# Inverse-square gate law for a self-confined polysilicon channel

A grain boundary in an n-channel polysilicon transistor traps electrons and raises a barrier to the current. The gate lowers this barrier in two ways: it adds carriers, and it presses them into a thinner layer. Together these make the barrier, in units of $kT$, fall as the inverse square of the gate overdrive. Three sites, two grains and the boundary between them, suffice to show the law in closed form.

## Premises and conventions

Let $q>0$ be the elementary charge, $V>0$ the gate voltage above threshold and $C_{ox}$ the insulator capacitance per unit gate area. The electron charge induced per unit gate area has magnitude $Q=C_{ox}V$. The depth $x$ is measured from the insulator into the silicon, and $y$ runs along the channel. The silicon permittivity is $\varepsilon$. The model rests on these premises:

1. Away from the boundaries the electrons obey Boltzmann statistics. The film is thick enough to be treated as semi-infinite, and its dopant charge is left out.
2. Each boundary holds $N_t$ trapped electrons per unit boundary area, independent of $V$ and $T$.
3. For the lateral problem the electron layer is replaced by a uniform slab. The gate charge that balances its electrons is represented by a positive background of the same density $n$, and the field near the boundary is taken along $y$.
4. The slab is fully depleted of mobile electrons next to the boundary and neutral farther away. Each grain is longer than the two depleted widths it contains.

## Thickness of the electron layer

Let $\psi(x)$ be the potential relative to the silicon surface, so that the electron density is $n_s e^{q\psi/kT}$. Poisson's equation reads

$$\frac{d^2\psi}{dx^2}=\frac{q n_s}{\varepsilon}\,e^{q\psi/kT}.$$

The solution whose field vanishes deep in the film is

$$\psi=-\frac{2kT}{q}\ln\!\left(1+\frac{x}{t}\right),\qquad n(x)=\frac{n_s}{(1+x/t)^2},\qquad n_s=\frac{2\varepsilon kT}{q^2t^2}.$$

The surface field is $2kT/(qt)$, and Gauss's law sets it equal to $C_{ox}V/\varepsilon$. Hence

$$t=\frac{2\varepsilon kT}{qC_{ox}V}.$$

The fraction of the electrons between the surface and depth $x$ is $1-1/(1+x/t)$. It equals one half at $x=t$, so $t$ is the half-charge thickness.

The integral of $n(x)$ over all depths is $n_s t$. A uniform slab of thickness $t$ that carries the whole sheet charge therefore has the density

$$n=\frac{C_{ox}V}{qt}=n_s=\frac{(C_{ox}V)^2}{2\varepsilon kT}.$$

This fixes the convention for the slab: it has the half-charge thickness, the full charge and the surface density.

## Three sites: the barrier

Neutrality requires a depleted width $w$ on each side of the boundary with $2nw=N_t$. Each depleted region carries the charge $qN_t/2$ per unit boundary area, centred at the distance

$$d=\frac{w}{2}=\frac{N_t}{4n}.$$

Now gather the charge into three sheets. Site B, the boundary, carries $-qN_t$. Sites L and R, at distance $d$ on either side, carry $+qN_t/2$ each. With L and R at zero potential, Gauss's law at B gives

$$\frac{\varepsilon}{d}\,(2\psi_B-\psi_L-\psi_R)=-qN_t,
\qquad \psi_B=-\frac{qN_td}{2\varepsilon}.$$

An electron at B therefore has the energy

$$E_B=-q\psi_B=\frac{q^2N_td}{2\varepsilon}=\frac{q^2N_t^2}{8\varepsilon n}.$$

The continuous depletion region gives the same value. Its barrier is the first moment of the charge on one side,

$$\frac{q^2}{\varepsilon}\int_0^w n\,y\,dy=\frac{q^2nw^2}{2\varepsilon}=\frac{q^2N_t^2}{8\varepsilon n},$$

and moving that charge to its centroid leaves the first moment unchanged. The reduction to three sites thus costs nothing in the barrier height.

Inserting the slab density gives

$$\boxed{\frac{E_B}{kT}=\frac{q^2N_t^2}{4C_{ox}^2V^2}=\left(\frac{V_*}{V}\right)^2,\qquad V_*=\frac{qN_t}{2C_{ox}}}$$

The permittivity of silicon cancels because a larger $\varepsilon$ weakens the boundary field but thickens the layer, which dilutes its electrons. The temperature cancels from the ratio because $t$, and with it $E_B$, is proportional to $T$. At the overdrive $V_*$ the barrier equals $kT$.

## Three sites: the current

Apply a voltage $v$ across the boundary so that electrons flow from L to R, with $\psi_L=-v/2$ and $\psi_R=+v/2$. Hold $N_t$ and $d$ at their zero-bias values. The sum $\psi_L+\psi_R$ is still zero, so $\psi_B$ does not change. The electron energies at L, B and R are $qv/2$, $E_B$ and $-qv/2$.

Let contacts hold the mobile population of each grain site at $M=AC_{ox}V/q$, where $A$ is the gate area that feeds the site. Mobile electrons at B are counted separately from the trapped ones, and their charge is left out of the electrostatics. They leave B at the rate $\nu$ to each side. Detailed balance then fixes the rates into B. With $u=qv/(2kT)$ they are

$$\nu e^{-E_B/kT+u}\ \text{from L},\qquad \nu e^{-E_B/kT-u}\ \text{from R}.$$

In the steady state the mobile population of B is

$$P_B=M e^{-E_B/kT}\cosh u.$$

The net electron flow from L to B is $M\nu e^{-E_B/kT+u}-\nu P_B$. Since $e^u-\cosh u=\sinh u$, the current magnitude is

$$I_D=A\nu C_{ox}V\,\sinh u\;e^{-E_B/kT}.$$

For $A$, $\nu$ and $v$ independent of $V$, division by $V$ and the boxed result give

$$\ln\frac{I_D}{V}=\ln\!\left(A\nu C_{ox}\sinh u\right)-\frac{q^2N_t^2}{4C_{ox}^2}\,\frac{1}{V^2}.$$

Here and below, the logarithm of a quantity with units means the logarithm of its numerical value in fixed units. The plot against $1/V^2$ is a straight line of slope $-V_*^2$. Temperature may enter the intercept through $\nu$ and $u$, but it does not enter the slope.

## Comparison with the general transistor law

Take a channel of width $W$ and length $L$ with identical boundaries spaced by $L_g$. Each boundary drops $v=V_DL_g/L$ of the drain voltage $V_D$. Let each site be fed by a length $\ell$ of channel, so that $A=W\ell$. To first order in $V_D$, $\sinh u$ becomes $u$, and the three-site current turns into

$$I_D=\frac{W}{L}\,\mu_0C_{ox}VV_D\,e^{-E_B/kT},\qquad \mu_0=\frac{q\nu\ell L_g}{2kT}.$$

This is the linear-region transistor law with a barrier-limited mobility. The three-site model and the general law have the same slope, $-q^2N_t^2/(4C_{ox}^2)$.

The self-confinement of the layer supplies one of the two powers of $1/V$. If the slab had a fixed thickness $t_0$, its density would be $C_{ox}V/(qt_0)$, and the barrier would obey

$$\frac{E_B}{kT}=\frac{q^3N_t^2t_0}{8\varepsilon kT\,C_{ox}V}.$$

The logarithm would then be linear in $1/V$, with a slope that contains both $T$ and $\varepsilon$.

## Numbers for a model with an HfO₂ gate insulator

Let the HfO₂ layer be 40 nm thick, with an assumed relative permittivity of 20. Its capacitance is 0.00443 F/m². The boundary has an assumed trapped density of 5 × 10¹² cm⁻², and silicon has an assumed relative permittivity of 12. These values give $V_*=$ 0.905 V and a slope of −0.819 V². At 300 K the three sites yield:

| $V$ (V) | $t$ (nm) | $d$ (nm) | $E_B$ (meV) | $E_B/kT$ | $e^{-E_B/kT}$ |
|---:|---:|---:|---:|---:|---:|
| 0.3 | 4.14 | 6.24 | 235 | 9.10 | 1.12 × 10⁻⁴ |
| 0.4 | 3.10 | 3.51 | 132 | 5.12 | 0.00600 |
| 0.5 | 2.48 | 2.25 | 84.6 | 3.27 | 0.0378 |

The barrier exceeds $kT$ in every row. The largest pair of depleted widths, $4d$, is 24.9 nm and fits into an assumed grain length of 200 nm. Between the first and last rows the current at fixed $v$ grows by a factor of 562, of which the carrier number contributes 1.67.

To see the cancellation, raise the temperature to 400 K and change the assumed relative permittivity of silicon to 15. At 0.5 V the thickness becomes 4.14 nm and the barrier 113 meV, but $E_B/kT$ is again 3.27. The slope between 0.3 V and 0.5 V is again −0.819 V².

The insulator does not cancel. At fixed insulator thickness $C_{ox}$ is proportional to the insulator permittivity, so doubling that permittivity halves $V_*$ and divides the magnitude of the slope by four.

## What the single slab contributes

The slab can be replaced by the full profile $n(x)$. Treat each depth as an independent lateral channel with the same $N_t$, and let the grains be long enough to contain the depleted widths at every depth. With $a=(V_*/V)^2$ and $s=1+x/t$, the local barrier is $as^2$ in units of $kT$. If $\nu$ and $v$ are the same at every depth, the current becomes proportional to $VF(a)$, where

$$F(a)=\int_1^\infty\frac{e^{-as^2}}{s^2}\,ds=e^{-a}-\sqrt{\pi a}\,\operatorname{erfc}\sqrt a .$$

The gate dependence of $I_D/V$ still enters through $1/V^2$ alone, and $F$ contains neither $T$ nor $\varepsilon$ separately. The straight line, however, belongs to the slab. The local slope of the layered model is $-m(a)V_*^2$, with

$$m(a)=-\frac{F'(a)}{F(a)}=\frac{\sqrt{\pi/a}\;\operatorname{erfc}\sqrt a}{2F(a)}.$$

Since $-F'(a)=\int_1^\infty e^{-as^2}ds$ and $s^{-2}<1$ for $s>1$, it follows that $m>1$. In the numerical model $m$ is 1.10 at 0.3 V and 1.23 at 0.5 V. Reading the local slope with the slab formula would return $N_t\sqrt m$, which is 1.11 times the true density at the higher of these overdrives.

$1/V^2$ runs along the horizontal axis, and the logarithmic vertical axis shows $I_D/V$ relative to its barrier-free value, $e^{-a}$ for the slab and $F(a)$ for the layered model, with $V_*$ held at 0.905 V. The slab gives a straight line, while the layered curve lies below it and bends most strongly at small $1/V^2$.

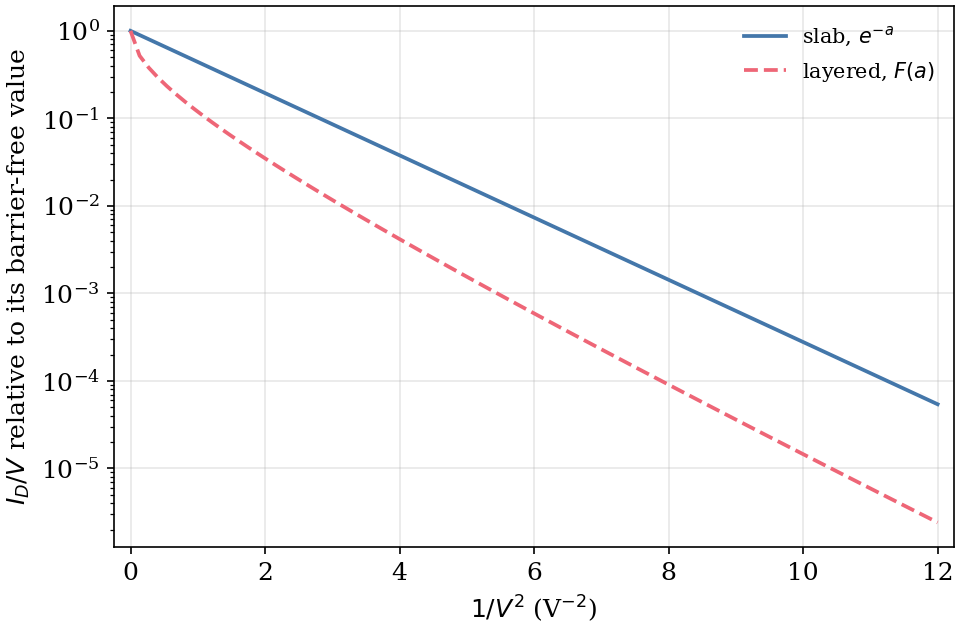

## Problem

In the slab model with the same gate insulator, $I_D/V$ rises by a factor of 5 when $V$ goes from 0.4 V to 0.5 V at fixed $T$ and $v$. Find the trapped density.

**Solution.** Let $\rho$ be the stated factor, $V_a$ the lower overdrive and $V_b$ the higher one. Subtracting the two logarithms removes the intercept:

$$\ln\rho=\frac{q^2N_t^2}{4C_{ox}^2}\left(\frac1{V_a^2}-\frac1{V_b^2}\right),
\qquad
N_t=\frac{2C_{ox}}q\sqrt{\frac{\ln\rho}{V_a^{-2}-V_b^{-2}}}.$$

The density is 4.67 × 10¹² cm⁻². Neither the temperature nor the permittivity of silicon is needed to obtain it.